# Exponentially large crossover length of weak KPZ growth: a two-walker model

On a growing surface with a weak Kardar–Parisi–Zhang (KPZ) nonlinearity, the one-loop flow reaches strong coupling at a length of order $a\,e^{8\pi/g}$, where $a$ is the short-distance cutoff and $g$ the dimensionless coupling. A pair of random walkers with a contact attraction shows this exponential in closed form.

## Growth equation and conventions

Let $h(\mathbf x,t)$ be the height above a two-dimensional substrate, measured in a frame that moves with a constant velocity:

$$\partial_t h=\nu\nabla^2h+\frac{\lambda}{2}(\nabla h)^2+\eta,\qquad \langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle=2D\,\delta(\mathbf x-\mathbf x')\,\delta(t-t').$$

The noise is Gaussian with zero mean. The coefficient $\lambda$ describes a growth velocity that changes with slope $s$ by $\lambda s^2/2$, here through slope-dependent desorption. The dimensionless coupling is

$$g=\frac{\lambda^2D}{\nu^3}.$$

## From the surface to two walkers

Set $W=e^{\lambda h/2\nu}$. The chain rule, applied to noise that is first smoothed and then made white in time, removes the nonlinearity:

$$\partial_tW=\nu\nabla^2W+\frac{\lambda}{2\nu}\,\eta\,W.$$

Now average the product of $W$ at two points. A Gaussian variable $X$ of zero mean obeys $\langle e^X\rangle=e^{\langle X^2\rangle/2}$. The noise at the two points therefore contributes a constant growth rate for each point, which the choice of frame removes, and a cross term. For a flat start the average $Z$ depends on the separation $\mathbf r$ alone:

$$\partial_tZ=2\nu\nabla_r^2Z+U\delta(\mathbf r)Z,\qquad U=\frac{\lambda^2D}{2\nu^2}=\frac{g\nu}{2}.$$

This is the diffusion of two walkers that attract on contact. The model is completed by restricting the relative wavevectors to $q<\Lambda=1/a$:

$$\partial_tZ_{\mathbf q}=-2\nu q^2Z_{\mathbf q}+U\int_{p<\Lambda}\frac{d^2p}{(2\pi)^2}\,Z_{\mathbf p}.$$

The attraction acts through one combination of modes, the integral on the right. That makes the model solvable.

## Closed solution

Insert $Z_{\mathbf q}\propto e^{Et}$ with $E>0$. Then $Z_{\mathbf q}\propto 1/(E+2\nu q^2)$, and consistency of the integral requires

$$1=U\int_0^\Lambda\frac{q\,dq}{2\pi}\,\frac{1}{E+2\nu q^2}=\frac{g}{16\pi}\ln\!\left(1+\frac{2\nu\Lambda^2}{E}\right).$$

The right side falls steadily from infinity to zero as $E$ rises from zero to infinity. There is thus one bound state for every $g>0$, however weak the coupling:

$$E=\frac{2\nu\Lambda^2}{e^{16\pi/g}-1}.$$

Its profile is $Z_{\mathbf q}\propto1/(1+\xi^2q^2)$, which defines the length

$$\boxed{\;\xi=\sqrt{\frac{2\nu}{E}}=a\sqrt{e^{16\pi/g}-1}\;}$$

For $g\to0$ this becomes $a\,e^{8\pi/g}$. The associated time is $1/E=\xi^2/2\nu$.

## The same result by removing modes

Remove the modes with $\Lambda e^{-l}<q<\Lambda$ at $E=0$. Each removed mode equals $U/(2\nu q^2)$ times the full integral over modes. The remaining modes then feel a coupling $U'$ with

$$\frac1{U'}=\frac1U-\int_{\Lambda e^{-l}}^{\Lambda}\frac{q\,dq}{2\pi}\frac1{2\nu q^2}=\frac1U-\frac{l}{4\pi\nu}.$$

With $g=2U/\nu$ this reads

$$\frac1{g(l)}=\frac1g-\frac{l}{8\pi},\qquad \frac{dg}{dl}=\frac{g^2}{8\pi}.$$

The coupling grows with length scale, but its growth rate is quadratic in $g$: it is marginally relevant. It diverges at $l=8\pi/g$, the logarithm of the weak-coupling bound-state size in units of $a$.

## Comparison with the KPZ equation

For the full surface, average over height modes in a thin shell of logarithmic width $\delta l$, to one-loop order.

**Noise.** The nonlinear term, fed by pairs of shell modes, acts as additional noise at long wavelengths:

$$2\,\delta D=2\left(\frac\lambda2\right)^2\int\frac{d^2q}{(2\pi)^2}\int\frac{d\omega}{2\pi}\,\frac{q^4(2D)^2}{(\omega^2+\nu^2q^4)^2}.$$

The frequency integral of $1/(\omega^2+\nu^2q^4)^2$, including $1/2\pi$, is $1/(4\nu^3q^6)$. Hence $\delta D/D=g\,\delta l/8\pi$.

**Smoothing coefficient.** With internal wavevectors $\mathbf q_\pm=\mathbf k/2\pm\mathbf q$ and the shell taken in $\mathbf q$,

$$\delta\nu\,k^2=\frac{\lambda^2D}{\nu^2}\int\frac{d^2q}{(2\pi)^2}\,\frac{(\mathbf q_+\!\cdot\mathbf q_-)(\mathbf q_-\!\cdot\mathbf k)}{q_-^2\,(q_+^2+q_-^2)}.$$

At order $k^2$ the integrand is $k^2(\cos^2\theta-\tfrac12)/2q^2$, where $\theta$ is the angle between $\mathbf q$ and $\mathbf k$. Its angular average is zero, so $\delta\nu=0$.

**Nonlinearity.** Tilt (Galilean) invariance, valid for noise that is white in time, leaves $\lambda$ unchanged.

Since $g$ is dimensionless in two dimensions, rescaling lengths adds no further term. The surface therefore obeys $dg/dl=g^2/8\pi$ at one loop, the same flow as the walker pair. For the pair the flow follows without an expansion in $g$; for the surface it rests on small $g$.

The flow also gives the roughness in a window of size $L$. Without $\lambda$, the modes between $1/L$ and $1/a$ give a stationary variance $w_0^2=(D/2\pi\nu)\ln(L/a)$. With the scale-dependent noise strength $D(l)=D/(1-gl/8\pi)$,

$$w^2=\int_0^{\ln(L/a)}\frac{D(l)}{2\pi\nu}\,dl=-\frac{4\nu^2}{\lambda^2}\ln\!\left[1-\frac{g}{8\pi}\ln\frac La\right].$$

Halfway to the crossover on a logarithmic scale, $w^2/w_0^2=2\ln2=$ 1.39. Near $L\sim a\,e^{8\pi/g}$ the coupling is no longer small, and the weak-coupling description ends. Strong-coupling KPZ roughness belongs beyond this length; its exponent does not follow from the one-loop flow. The pair model fixes the second moment of $W$, not that exponent.

## Numbers for a model growth run

Consider a model compound-semiconductor (001) surface at 640 °C with weak desorption. All material parameters below are assumed:

- arrival rate, as a height velocity: $v_{\rm in}=$ 0.30 nm/s
- desorption rate, as a height velocity: $v_{\rm out}=$ 0.02 nm/s
- volume per arriving or leaving unit: $\Omega=$ 0.05 nm³
- smoothing coefficient: $\nu=$ 0.03 nm²/s
- cutoff length: $a=$ 1 nm

If arrivals and departures are independent Poisson events, each changes the volume by $\Omega$, and

$$2D=\Omega(v_{\rm in}+v_{\rm out}).$$

This gives $D=$ 0.00800 nm⁴/s. Three assumed values of $\lambda$ then give:

| $\lambda$ (nm/s) | $g$ | $\xi$ (nm) | $\xi/(a\,e^{8\pi/g})$ | $1/E$ (s) |
|---|---|---|---|---|
| 0.05 | 0.741 | 5.44 × 10¹⁴ | 1 | 4.92 × 10³⁰ |
| 0.1 | 2.96 | 4830 | 1.00 | 3.89 × 10⁸ |
| 0.2 | 11.9 | 8.28 | 0.993 | 1140 |

Doubling $\lambda$ multiplies $g$ by four and divides the exponent $8\pi/g$ by four. In the first row $\xi$ exceeds a wafer diameter of 0.3 m; in the other two it is smaller.

Length is not the sole condition. In a run of 7200 s, the bound-state amplitude grows by $e^{Et}$. The exponent $Et$ is 1.85 × 10⁻⁵ in the second row and 6.31 in the third. The second surface has room for the crossover on the wafer, but the run is shorter than its time $1/E$.

## Turning the result into a limit

To keep $\xi$ at least as large as a window $L$, solve the boxed result for the coupling:

$$g\le\frac{16\pi}{\ln(1+L^2/a^2)},\qquad |\lambda|\le\sqrt{\frac{g_{\max}\nu^3}{D}}.$$

Here $g_{\max}$ is the upper limit on $g$. For the wafer diameter above, $g_{\max}=$ 1.29 and the model's limit is $|\lambda|=$ 0.0659 nm/s. The limit on $g$ depends on the window size through a logarithm, the inverse of the exponential in $\xi$.

The plot below shows $\xi$ against positive $\lambda$ on a logarithmic length scale, with $\nu=$ 0.03 nm²/s, $D=$ 0.00800 nm⁴/s and $a=$ 1 nm held fixed. Between $\lambda=$ 0.05 and 0.2 nm/s, $\xi$ falls from 5.44 × 10¹⁴ to 8.28 nm, most steeply at small $\lambda$. It crosses the wafer diameter at the limit just found; only to the left of that point does $\xi$ exceed the wafer.

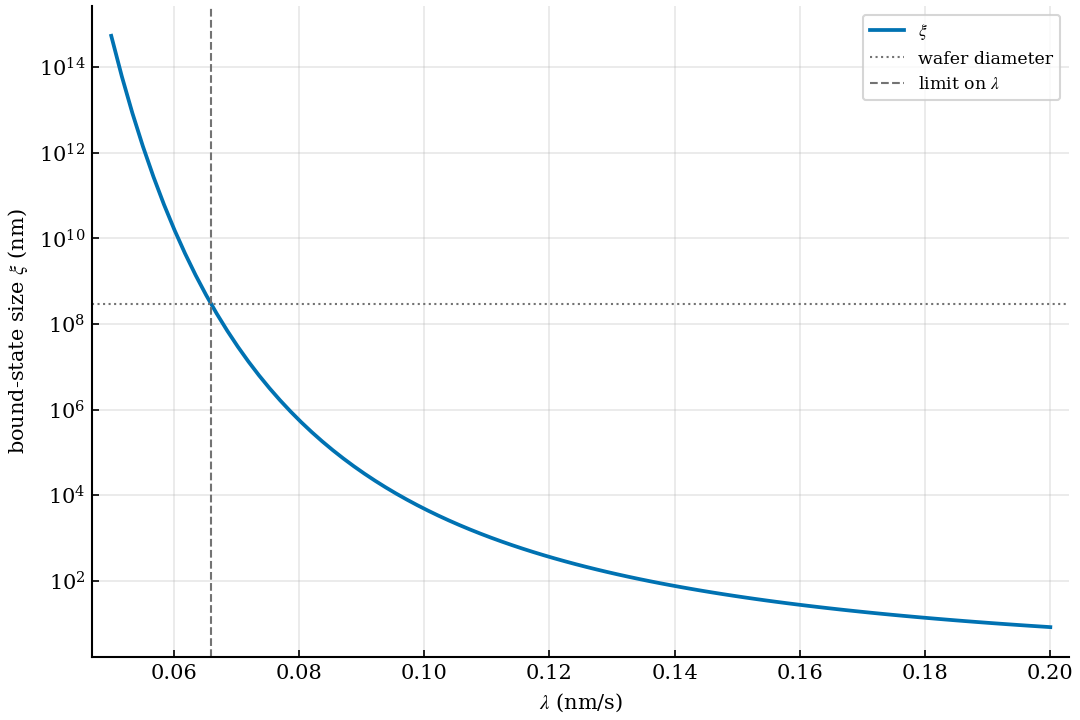

